# Tip amplification and resonance of a bonding capillary

**Question.** An alumina capillary is clamped in a horn that vibrates at 60 kHz. What is the shortest free length that puts it in bending resonance, and how does the tip amplitude compare with the clamp amplitude?

**Model.** The capillary is a uniform, slender, undamped Euler–Bernoulli beam without axial load. Its free length is $L$, its density $\rho$, its cross-sectional area $A$, its Young's modulus $E$ and its second moment of area $I$. The horn moves the clamp transversely by $Y\cos\omega t$, with $Y\neq 0$, and does not rotate it. The tip touches nothing. With $x$ measured from the clamp, the displacement in the laboratory frame is $y(x)\cos\omega t$, and

$$EI\,y''''=\rho A\omega^2 y,\qquad k^4=\frac{\rho A\omega^2}{EI},\qquad q=kL .$$

The bending moment is proportional to $y''$ and the shear force to $y'''$.

The model tube has these assumed values: $E=$ 380 GPa, $\rho=$ 3900 kg/m³, outer diameter 1.6 mm and bore 0.4 mm. They give $1/k=$ 3.29 mm.

## An attempt that is wrong

**Warning: this attempt contains an error, and its answer is wrong.**

1. Set moment and shear to zero at both ends:
 $$y''(0)=y'''(0)=0,\qquad y''(L)=y'''(L)=0.$$
2. The first pair leaves
 $$y=a(\cos kx+\cosh kx)+b(\sin kx+\sinh kx).$$
3. The second pair gives
 $$a(\cosh q-\cos q)+b(\sinh q-\sin q)=0,$$
 $$a(\sinh q+\sin q)+b(\cosh q-\cos q)=0.$$
4. The determinant is $2-2\cos q\cosh q$, so a nonzero shape needs $\cos q\cosh q=1$. The smallest positive root is $q_w=$ 4.730.
5. At this root the shape has $y(L)/y(0)=1$.

**Wrong answer:** the shortest resonant length is 15.5 mm, and there the tip moves exactly as far as the clamp.

## The symptom

**Pause and predict.** Choose a length for which $\cos q\cosh q\neq 1$. What motion does the attempt give at the clamp?

The determinant is then nonzero, so $a=b=0$ and the whole capillary stands still. But the horn is moving the clamp with amplitude $Y\neq0$. The equations have lost the drive: $Y$ appears in none of them.

## The faulty line

The fault is in step 1: $y''(0)=y'''(0)=0$ describes a free end. A clamp prescribes displacement and slope, and supplies whatever moment and shear they require.

**Pause and predict.** Which two conditions belong at $x=0$?

$$y(0)=Y,\qquad y'(0)=0 .$$

The two conditions at the tip remain as they were.

## The mended derivation

Start from the general solution with the clamp conditions built in:

$$\frac{y}{Y}=a\cos kx+b\sin kx+(1-a)\cosh kx-b\sinh kx .$$

Zero moment and zero shear at the tip give

$$a(\cos q+\cosh q)+b(\sin q+\sinh q)=\cosh q,$$
$$a(\sinh q-\sin q)+b(\cos q+\cosh q)=\sinh q .$$

**Pause and predict.** Will the determinant again contain $1-\cos q\cosh q$?

No, the sign changes:

$$(\cos q+\cosh q)^2-(\sinh^2q-\sin^2q)=2(1+\cos q\cosh q).$$

Where this is nonzero,

$$a=\frac{1+\cos q\cosh q-\sin q\sinh q}{2(1+\cos q\cosh q)},\qquad
b=\frac{\cos q\sinh q+\sin q\cosh q}{2(1+\cos q\cosh q)} .$$

Put these into $y(L)/Y$. The products containing $\sin q\sinh q$ cancel, and the identities $\cos^2q+\sin^2q=1$ and $\cosh^2q-\sinh^2q=1$ leave

$$\boxed{\frac{y(L)}{Y}=\frac{\cos q+\cosh q}{1+\cos q\cosh q}}$$

This ratio is signed: a negative value means that tip and clamp move in antiphase. Its magnitude is the amplitude ratio.

**Pause and predict.** What should the ratio become as $L\to0$?

Then $q\to0$ and the ratio tends to $2/2=1$: the tip follows the clamp.

For $q>0$ the numerator is positive, because $\cosh q>1\ge-\cos q$. Resonance therefore occurs where the denominator vanishes:

$$\cos q\cosh q=-1 .$$

There is no root for $0<q\le\pi/2$, where $\cos q\ge0$. Between $\pi/2$ and $\pi$ the product falls steadily from 0 to $-\cosh\pi$, so it passes $-1$ once. This first root is $q_r=$ 1.875.

## The size of the error at 60 kHz

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| First resonant $q$ | 4.730 | 1.875 |
| Shortest resonant length (mm) | 15.5 | 6.16 |
| Tip-to-clamp ratio at the wrong length | 1 | 28.3 |

The wrong length is too great by 9.38 mm, a factor of 2.52. This factor is $q_w/q_r$, so it does not depend on the assumed tube data.

The amplitude error is evaluated at the wrong length. There $\cos q_w\cosh q_w=1$, and the correct ratio becomes $(\cos q_w+\cosh q_w)/2=$ 28.3. The attempt promised equal amplitudes; the undamped model gives a tip amplitude 28.3 times that of the clamp.

The free length $L$ is varied for the assumed tube at 60 kHz, and the curve gives the inverse of the boxed ratio, $Y/y(L)$, which passes through zero at each resonance. The first zero lies at the mended length of 6.16 mm. At the wrong length of 15.5 mm the curve stands at 0.0353, close to its second zero, and not at the 1 that the attempt promised.

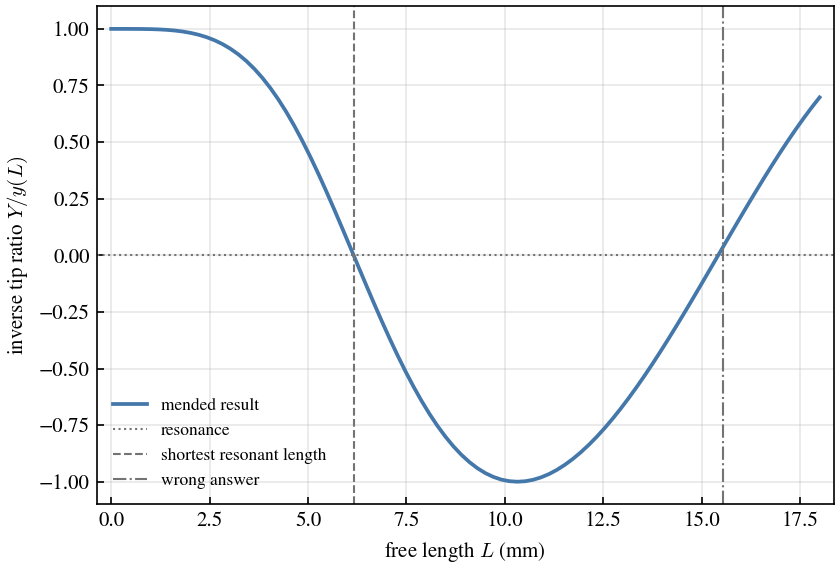

